\section*{Question}

I am modelling an aluminium sputtering plasma that contains metastable nitrogen molecules. They can ionise sputtered atoms by the Penning process
\begin{equation}
\mathrm{N_2^*}+\mathrm{Al}\longrightarrow \mathrm{N_2}+\mathrm{Al^+}+e^- ,
\end{equation}
which I take to be energetically open. Suppose I know the autoionisation width $\Gamma(R)$ of the colliding pair. How do I get the cross section from it? And why, when every close collision ionises, does $\Gamma$ drop out and leave
\begin{equation}
\sigma_c=\frac{3\pi}{2}\left(\frac{2C_6}{E}\right)^{1/3},\qquad
K\propto C_6^{1/3}\mu^{-1/2}T^{1/6}\;?
\end{equation}
I would like to see it derived in two ways that do not lean on each other.

\section*{Answer}

\subsection*{Conventions and model}

$E$ is the collision energy in the centre-of-mass frame at infinite separation, $\mu$ the reduced mass, $v=\sqrt{2E/\mu}$ the initial relative speed and $b$ the impact parameter. The model is isotropic:
\begin{itemize}
\item The potential is $V(R)=-C_6/R^6$ with $C_6>0$, down to a repulsive core.
\item The width $\Gamma(R)$ vanishes for $R>R_i$, where $R_i$ lies outside the core.
\item The capture limit means that $R_i<R_c=(2C_6/E)^{1/6}$ and that every pair which enters $R<R_i$ ionises.
\end{itemize}

\subsection*{First derivation: classical orbits}

A pair at separation $R$ autoionises at the rate $\Gamma(R)/\hbar$. Its survival probability $S$ therefore obeys $dS/dt=-\Gamma(R(t))\,S/\hbar$ along the orbit, and
\begin{equation}
P(b)=1-\exp\left[-\frac1\hbar\int_{-\infty}^{\infty}\Gamma(R(t))\,dt\right],
\qquad \sigma=2\pi\int_0^\infty P(b)\,b\,db .
\end{equation}
The angular momentum is $\mu v b$, so energy conservation reads
\begin{equation}
\frac{\mu}{2}\dot R^2+U_b(R)=E,\qquad U_b(R)=\frac{Eb^2}{R^2}-\frac{C_6}{R^6}.
\end{equation}
The orbit passes each $R$ beyond its turning point $R_0$ twice, which gives
\begin{equation}
P(b)=1-\exp\left[-\frac{2}{\hbar v}\int_{R_0}^{\infty}
\frac{\Gamma(R)\,dR}{\sqrt{1-b^2/R^2+C_6/(ER^6)}}\right].
\end{equation}

Which orbits reach $R_i$? Setting $dU_b/dR=0$ gives one stationary point, at $R^4=3C_6/(Eb^2)$. It is a maximum, because $U_b\to-\infty$ for $R\to0$ while $U_b$ approaches zero from above for $R\to\infty$. Its height is
\begin{equation}
U_b^{\max}=\frac23\,Eb^2\left(\frac{Eb^2}{3C_6}\right)^{1/2}.
\end{equation}
The pair passes inward if $U_b^{\max}<E$. Equality defines the critical impact parameter $b_c$:
\begin{equation}
b_c^3=\frac32\left(\frac{3C_6}{E}\right)^{1/2}
\quad\Longrightarrow\quad
b_c^2=\left(\frac{27C_6}{4E}\right)^{1/3}=\frac32\left(\frac{2C_6}{E}\right)^{1/3}.
\end{equation}
At $b=b_c$ the barrier stands at $R_c$. For $b>b_c$ the centrifugal term is larger, so $U_b(R_c)>E$ and the orbit turns outside $R_c$, where $\Gamma=0$. Hence $P=0$ for $b>b_c$, and the capture limit sets $P=1$ for $b<b_c$. The integral over $b$ gives
\begin{equation}
\sigma_c=\pi b_c^2=\frac{3\pi}{2}\left(\frac{2C_6}{E}\right)^{1/3}.
\end{equation}

For a Maxwell distribution of relative velocities, the rate coefficient is
\begin{equation}
K=\sqrt{\frac{8}{\pi\mu}}\,(k_BT)^{-3/2}\int_0^\infty E\,\sigma_c(E)\,e^{-E/k_BT}\,dE .
\end{equation}
With $x=E/k_BT$ and $G=\int_0^\infty x^{2/3}e^{-x}dx=$ 0.9027, this becomes
\begin{equation}
K=\sqrt{\frac{8k_BT}{\pi\mu}}\;\sigma_c(k_BT)\,G
=3\sqrt{2\pi}\,G\,(2C_6)^{1/3}\mu^{-1/2}(k_BT)^{1/6}.
\end{equation}

\subsection*{Second derivation: absorbed waves and a bottleneck}

Now describe the loss by a complex potential $V-i\Gamma/2$. With the Langer form of the centrifugal term, the radial wave $u_l$ satisfies
\begin{equation}
-\frac{\hbar^2}{2\mu}u_l''+\left[V+\frac{\hbar^2(l+\frac12)^2}{2\mu R^2}-\frac{i\Gamma}{2}\right]u_l=Eu_l .
\end{equation}
The radial current $j=(\hbar/\mu)\,\mathrm{Im}(u_l^*u_l')$ then obeys
\begin{equation}
\frac{dj}{dR}=-\frac{\Gamma}{\hbar}\,|u_l|^2 .
\end{equation}
In the WKB approximation the incoming and outgoing waves carry $j=\mp v_l|u_l|^2$, where $v_l(R)$ is the local radial speed. Each current thus decays along its direction of travel at the rate $\Gamma/(\hbar v_l)$ per unit length. Total reflection at the turning point $R_0$ joins the two, and the absorbed fraction is
\begin{equation}
P_l=1-\exp\left[-\frac2\hbar\int_{R_0}^{\infty}\frac{\Gamma(R)}{v_l(R)}\,dR\right],
\qquad
\sigma=\frac{\pi}{k^2}\sum_{l=0}^{\infty}(2l+1)P_l ,
\end{equation}
with $k=\mu v/\hbar$. Under $b=(l+\frac12)/k$ this is the orbit formula for $P(b)$.

For the capture limit no barrier is needed. Fix $R$ instead and ask which waves can propagate there. They are those with
\begin{equation}
\left(l+\tfrac12\right)^2\le L^2(R)=k^2\left(R^2+\frac{C_6}{ER^4}\right).
\end{equation}
A wave reaches $R_i$ if it passes this condition at every $R\ge R_i$, so the smallest $L^2(R)$ decides. By the inequality of arithmetic and geometric means,
\begin{equation}
\frac{R^2}{2}+\frac{R^2}{2}+\frac{C_6}{ER^4}\;\ge\;3\left(\frac{C_6}{4E}\right)^{1/3}
=\frac32\left(\frac{2C_6}{E}\right)^{1/3},
\end{equation}
with equality when $R^2/2=C_6/(ER^4)$, that is, at $R=R_c$. Call the minimum $L_c^2$. Since $\sum_{l=0}^{l_m}(2l+1)=(l_m+1)^2$, and $l_m+1$ differs from $L_c$ by at most $\frac12$, the sum tends to $L_c^2$ for $L_c\gg1$. With $P_l=1$ for these waves and $P_l=0$ for the rest,
\begin{equation}
\sigma_c=\frac{\pi}{k^2}L_c^2=\frac{3\pi}{2}\left(\frac{2C_6}{E}\right)^{1/3}.
\end{equation}

The rate coefficient follows by counting channels. An incoming radial channel carries a current $dE/(2\pi\hbar)$ per unit occupation. For one pair in a volume $\Omega$, the thermal occupation is $e^{-E/k_BT}/(q\,\Omega)$ with $q=(\mu k_BT/2\pi\hbar^2)^{3/2}$, and the ionisation rate is $K/\Omega$. There are $L_c^2(E)$ open channels, so
\begin{equation}
K=\frac{1}{2\pi\hbar q}\int_0^\infty L_c^2(E)\,e^{-E/k_BT}dE,
\qquad
L_c^2(E)=\frac{3\mu}{\hbar^2}(2C_6)^{1/3}E^{2/3}.
\end{equation}
The integral supplies $G\,(k_BT)^{5/3}$. All factors of $\hbar$ cancel, leaving
\begin{equation}
K=3\sqrt{2\pi}\,G\,(2C_6)^{1/3}\mu^{-1/2}(k_BT)^{1/6}.
\end{equation}

\subsection*{What each route assumes}

\textbf{Both routes} use the isotropic model above, autoionisation as the sole loss, and an emitted electron that does not return. The thermal average also assumes the capture limit at each energy and a Maxwell distribution.

\textbf{The orbit route} assumes classical nuclear motion on the entrance potential and a decay rate fixed by the instantaneous separation.

\textbf{The wave route} assumes a local complex potential, $\Gamma$ small compared with the local radial kinetic energy, and WKB waves without tunnelling or reflection above the barrier. Its sum over $l$ also needs $L_c\gg1$.

\subsection*{Numbers for a model pair}

Take masses of 28.01 amu for the molecule and 26.98 amu for the atom, a gas at 400 K, and an assumed $C_6$ of 100 eV\,\AA$^6$. At $E=k_BT$ the bottleneck lies at $R_c=$ 4.24 \AA, with $L_c=$ 78.2, and the cross section is $\sigma_c=$ 84.7 \AA$^2$.

To test saturation, assume a hard core at 2 \AA\ and a uniform width of 0.05 eV from there to an assumed $R_i$ of 3 \AA. Integrating the orbit formula for $P(b)$ at $E=k_BT$ then gives 0.9990 of $\sigma_c$. Energies at which $R_c<R_i$ contribute 0.17 percent of the integral for $K$.

How large must $\Gamma$ be before it drops out of the cross section? The figure shows $\sigma$ from the orbit formula against the uniform width, for the assumed $C_6$ and for twice that value, with $E=k_BT$ at 400 K, the core at 2 \AA\ and $R_i=$ 3 \AA\ held fixed. Each curve first rises with $\Gamma$ and then levels off at its own $\sigma_c$, so that at large widths $C_6$ still matters but $\Gamma$ no longer does.

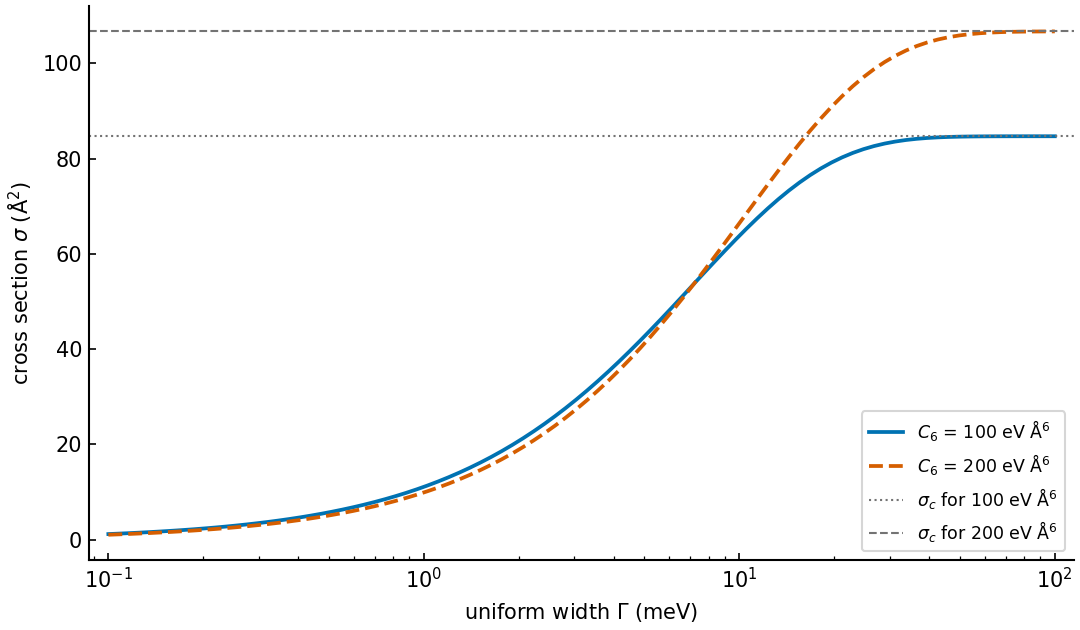

With every close collision ionising, the model gives $K=$ 6.00 × 10⁻¹⁰ cm$^3$/s.

Spin can close part of the entrance channel. Assume spin 1 for $\mathrm{N_2^*}$, spin $\frac12$ for Al and spin 0 for both heavy products. The six spin states of the reactants form a quartet and a doublet, while the products, including the electron, have total spin $\frac12$. If total spin is conserved, $\Gamma=0$ in the quartet. With equally populated spin states and the same $C_6$ in both, the doublet's weight of $2/6$ multiplies $\sigma_c$ and $K$, so that $K$ becomes 2.00 × 10⁻¹⁰ cm$^3$/s. The powers of $C_6$, $\mu$ and $T$ stay the same.